## Out-of-plane strain of a coherent doped layer

Dopant atoms on lattice sites change the lattice parameter that a layer would have if it were free. A coherent layer cannot take up that change in the plane of the interface, so the change appears along the growth direction, altered by the elastic response. The problems below derive the resulting out-of-plane mismatch and apply it to boron-doped silicon on Si(001).

**Conventions.** The axes $x,y,z$ lie along the cube axes, with $z$ along the growth direction [001]. $C$ without indices is the concentration of substitutional dopant atoms; $C_{11}$, $C_{12}$ and $C_{44}$ are the stiffness constants of the layer. The undoped substrate has lattice parameter $a_s$ and is treated as unstrained. The free doped layer is cubic with lattice parameter

$$a_f=a_s(1+\eta),\qquad \eta=\beta C .$$

The coefficient $\beta$ has the dimension of a volume and is negative if doping contracts the lattice. All lattice parameters refer to one temperature. Two kinds of relative change must be kept apart:

- **Strains** $\varepsilon$ refer to the free layer: $\varepsilon_\parallel=a_\parallel/a_f-1$ and $\varepsilon_\perp=a_\perp/a_f-1$.
- **Mismatches** $\delta$ refer to the substrate: $\delta_\parallel=a_\parallel/a_s-1$ and $\delta_\perp=a_\perp/a_s-1$.

Here $a_\parallel$ and $a_\perp$ are the lattice parameters of the strained layer in the plane and along $z$. Tensile strain and tensile stress are positive. The layer is laterally uniform, its elasticity is linear, and $|\eta|<1$.

### Problem 1: The strain imposed by the substrate

A coherent layer has the in-plane lattice parameter of its substrate. Find $\varepsilon_\parallel$ in terms of $\eta$, and its first-order form.

**Solution.** Coherence means $a_\parallel=a_s$, or $\delta_\parallel=0$. The strain refers to $a_f$, so

$$\varepsilon_\parallel=\frac{a_s}{a_s(1+\eta)}-1=-\frac{\eta}{1+\eta}=-\eta+\frac{\eta^2}{1+\eta}.$$

To first order $\varepsilon_\parallel=-\beta C$. A dopant that contracts the free lattice ($\beta<0$) therefore puts the coherent layer under in-plane tension. The mismatch $\delta_\parallel$ is zero while the strain $\varepsilon_\parallel$ is not: the layer is in register with the substrate, but its in-plane spacing differs from that of the free layer.

### Problem 2: The elastic response along the growth direction

The top surface of the layer carries no load. Find $\varepsilon_\perp$ and the in-plane stress $\sigma_\parallel$ for a given $\varepsilon_\parallel$. Confirm $\varepsilon_\perp$ by minimising the elastic energy. Take $C_{11}>C_{12}>0$ and $C_{44}>0$.

**Solution.** The in-plane strains are $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_\parallel$ and $\varepsilon_{xy}=0$. In a laterally uniform layer, force balance makes $\sigma_{xz}$, $\sigma_{yz}$ and $\sigma_{zz}$ independent of $z$. They vanish at the free surface, hence throughout the layer.

For the shear components, $\sigma_{xz}=2C_{44}\varepsilon_{xz}=0$ gives $\varepsilon_{xz}=0$, and likewise $\varepsilon_{yz}=0$. The normal component gives

$$\sigma_{zz}=2C_{12}\varepsilon_\parallel+C_{11}\varepsilon_\perp=0,$$

and therefore

$$\varepsilon_\perp=-k\,\varepsilon_\parallel,\qquad k=\frac{2C_{12}}{C_{11}} .$$

The in-plane stress follows from the same law:

$$\sigma_\parallel=(C_{11}+C_{12})\varepsilon_\parallel+C_{12}\varepsilon_\perp
=M\varepsilon_\parallel,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

Factoring gives $M=(C_{11}-C_{12})(C_{11}+2C_{12})/C_{11}$, which is positive under the stated conditions. The stress thus has the sign of the in-plane strain.

For the energy route, the elastic energy per volume of the free layer is

$$u=\tfrac12C_{11}\left(2\varepsilon_\parallel^2+\varepsilon_\perp^2\right)
+C_{12}\left(\varepsilon_\parallel^2+2\varepsilon_\parallel\varepsilon_\perp\right).$$

The substrate fixes $\varepsilon_\parallel$, while $\varepsilon_\perp$ is free to adjust. Setting $\partial u/\partial\varepsilon_\perp=C_{11}\varepsilon_\perp+2C_{12}\varepsilon_\parallel$ to zero gives the same $\varepsilon_\perp$. The second derivative is $C_{11}>0$, so this is a minimum. Its energy density is $u=M\varepsilon_\parallel^2$.

### Problem 3: From strain to mismatch

Combine the two results to find the out-of-plane mismatch $\delta_\perp$ between the coherent layer and its substrate. Explain why it differs from $\varepsilon_\perp$.

**Solution.** Problems 1 and 2 give

$$\varepsilon_\perp=\frac{k\eta}{1+\eta}.$$

This is still a change relative to the free layer. The change of reference uses $a_\perp=a_f(1+\varepsilon_\perp)=a_s(1+\eta)(1+\varepsilon_\perp)$:

$$\delta_\perp=(1+\eta)\left(1+\frac{k\eta}{1+\eta}\right)-1=\eta+k\eta .$$

With $\eta=\beta C$ and $k=2C_{12}/C_{11}$,

$$\boxed{\;\delta_\perp=\left(1+\frac{2C_{12}}{C_{11}}\right)\beta C\;}$$

The first term is the change of the free lattice parameter. The second is the elastic response to the in-plane constraint. Both have the sign of $\beta$ when $C_{12}>0$, so the constraint enlarges the magnitude of the out-of-plane mismatch.

The factors $1+\eta$ cancel because the strain was defined relative to $a_f$ and the stress was taken linear in that strain. Under another finite-strain definition that agrees to first order, the terms of second order in $\eta$ can differ, while the first-order result stays the same. To first order $\delta_\perp=\eta+\varepsilon_\perp$; using $\varepsilon_\perp$ in place of $\delta_\perp$ would omit the free mismatch $\eta$.

### Problem 4: Separating doping from relaxation

Suppose that the layer has relaxed in part, equally along $x$ and $y$, so that $\delta_\parallel=R\eta$ with $0\le R\le1$. Treat the relaxed layer as uniformly strained. Find $\delta_\perp$, and show how $\eta$ follows from the two mismatches without knowledge of $R$.

**Solution.** The response of Problem 2 holds for any equal in-plane strain. Multiplying $\varepsilon_\perp=-k\varepsilon_\parallel$ by $a_f$ gives

$$a_\perp-a_f=-k(a_\parallel-a_f).$$

Division by $a_s$, with each lattice parameter written relative to the substrate, turns this into

$$\delta_\perp-\eta=-k(\delta_\parallel-\eta).$$

Solving for $\eta$,

$$\eta=\beta C=\frac{\delta_\perp+k\,\delta_\parallel}{1+k}.$$

The two mismatches thus determine the doping-induced change of the free lattice parameter. Inserting $\delta_\parallel=R\eta$ gives

$$\delta_\perp=\left[1+k(1-R)\right]\eta .$$

At $R=0$ this is the coherent result, and at $R=1$ it reduces to $\delta_\perp=\eta$. A measured $\delta_\perp$ alone therefore does not fix the concentration. A coherent layer with concentration $C$ and a fully relaxed layer with concentration $(1+k)C$ have the same out-of-plane mismatch if $\beta$ and $k$ are the same in both.

### Problem 5: The separation of two Bragg peaks

The $(004)$ planes of the substrate and of a coherent layer are parallel to the surface. X-rays of wavelength $\lambda$ satisfy Bragg's law for the substrate at $\theta_s$ and for the layer at $\theta_L$, with both angles below $\pi/2$. Neglect refraction and interference between the two crystals. Relate $\Delta\theta=\theta_L-\theta_s$ to the dopant concentration.

**Solution.** The plane spacings are $a_s/4$ and $a_\perp/4$. In first-order diffraction from these planes,

$$\sin\theta_s=\frac{2\lambda}{a_s},\qquad
\sin\theta_L=\frac{2\lambda}{a_\perp}=\frac{\sin\theta_s}{1+\delta_\perp}.$$

Differentiating the second relation with respect to $\delta_\perp$ at $\delta_\perp=0$ gives $\cos\theta_s\,d\theta_L/d\delta_\perp=-\sin\theta_s$. To first order,

$$\Delta\theta=-\delta_\perp\tan\theta_s
=-\left(1+\frac{2C_{12}}{C_{11}}\right)\beta C\tan\theta_s .$$

A layer with $\beta<0$ has its peak at a larger angle than the substrate. To read a concentration from a measured separation, the expansion is not needed. Bragg's law gives

$$\delta_\perp=\frac{\sin\theta_s}{\sin(\theta_s+\Delta\theta)}-1,
\qquad C=\frac{\delta_\perp}{(1+k)\beta}.$$

### Problem 6: Boron-doped silicon on Si(001)

A coherent Si:B layer contains 2 × 10²⁰ cm$^{-3}$ of boron, all of it substitutional. Model its lattice contraction by $\beta=-b$ with an assumed magnitude $b=$ 5 × 10⁻²⁴ cm$^3$. Give the layer the stiffness constants of silicon, $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (compiled values, Oses 2018).

(a) Find the strains, the out-of-plane mismatch and the in-plane stress.

(b) Find the $(004)$ peak separation at a wavelength of 0.15 nm, with an assumed substrate lattice parameter of 0.54 nm.

(c) A second coherent layer of the same model has its peak 200 arcsec above that of the substrate. Find its boron concentration.

(d) What concentration would be inferred for the first layer if it were wrongly taken to be fully relaxed?

**Solution.** (a) The free mismatch is $\eta=\beta C=$ −0.00100. The elastic ratio is $k=2C_{12}/C_{11}=$ 0.772, so the factor that multiplies $\beta C$ is $1+k=$ 1.77. The formulas of Problems 1 to 3 give:

| Quantity | Formula | Model value |
|---|---|---|
| In-plane strain | $\varepsilon_\parallel=-\eta/(1+\eta)$ | 0.00100 |
| Out-of-plane strain | $\varepsilon_\perp=-k\varepsilon_\parallel$ | −7.73 × 10⁻⁴ |
| Out-of-plane mismatch | $\delta_\perp=(1+k)\eta$ | −0.00177 |
| In-plane stress | $\sigma_\parallel=M\varepsilon_\parallel$ | 0.180 GPa |

The layer is under in-plane tension, and its lattice parameter along [001] is smaller than that of the substrate. The mismatch is larger in magnitude than the out-of-plane strain because it also contains the contraction of the free lattice.

(b) The substrate angle follows from $\sin\theta_s=2\lambda/a_s$ and is 33.7 degrees. With 3600 arcsec to the degree, Bragg's law for both spacings gives a separation of 244.7 arcsec, and the first-order formula gives 244.2 arcsec. The layer peak lies at the larger angle, as the negative $\beta$ requires.

(c) The measured separation is converted to radians and inserted into the inverse relation of Problem 5. It gives $\delta_\perp=$ −0.00145, and division by $(1+k)\beta$ gives $C=$ 1.63 × 10²⁰ cm$^{-3}$.

(d) For full relaxation, $\delta_\perp=\beta C'$, where $C'$ is the inferred concentration. Equating this to the coherent mismatch gives $C'=(1+k)C=$ 3.54 × 10²⁰ cm$^{-3}$. The wrong assumption about the in-plane state thus multiplies the inferred concentration by $1+2C_{12}/C_{11}$.

Equating the relaxed mismatch to the coherent one amounts to following a horizontal line between the two model curves, which show $\delta_\perp$ against boron concentration for $b=$ 5 × 10⁻²⁴ cm$^3$ and $k=$ 0.772. The line at the mismatch of the first layer meets the coherent curve at the actual concentration $C=$ 2 × 10²⁰ cm$^{-3}$ and the less steep relaxed curve at $C'=$ 3.54 × 10²⁰ cm$^{-3}$.

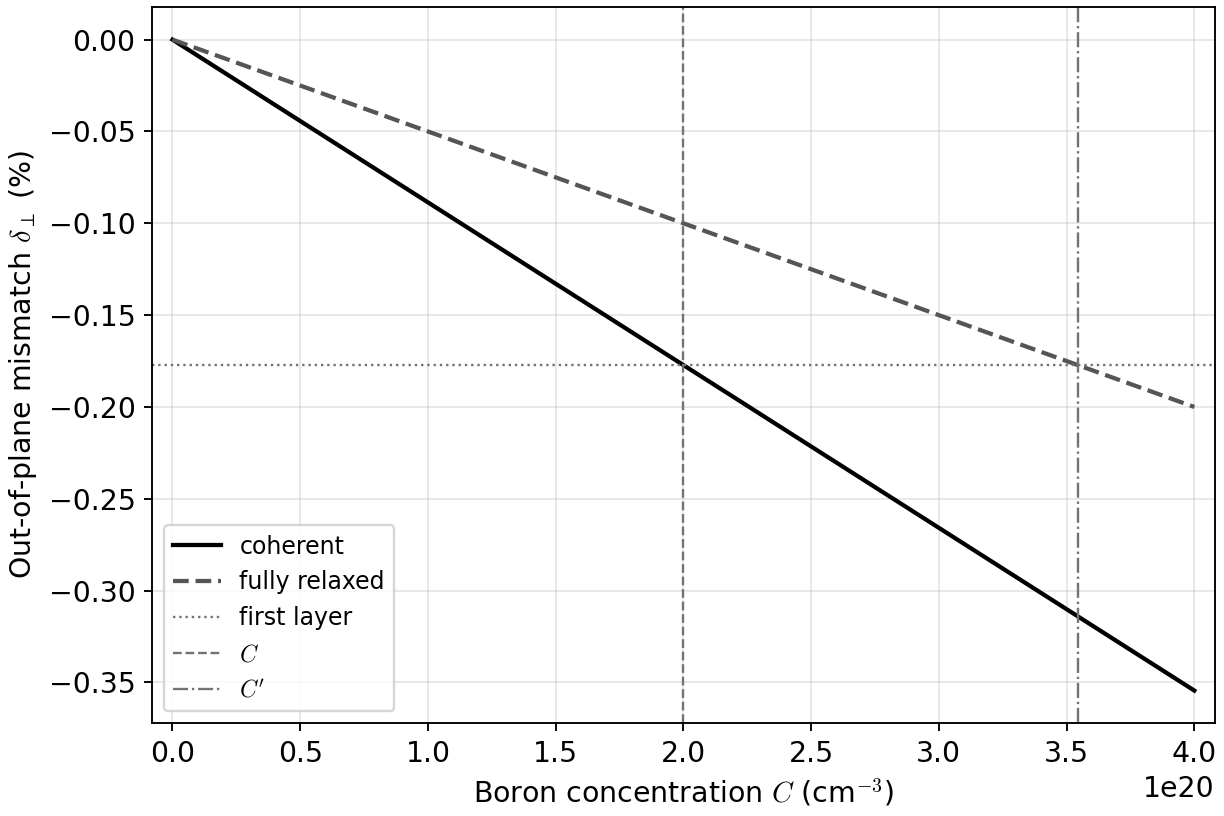

The strains, stress, mismatch and inferred concentrations are those of the model with the assumed parameters. In this model the coherent layer is contracted along the growth direction by 0.177 percent relative to its undoped substrate.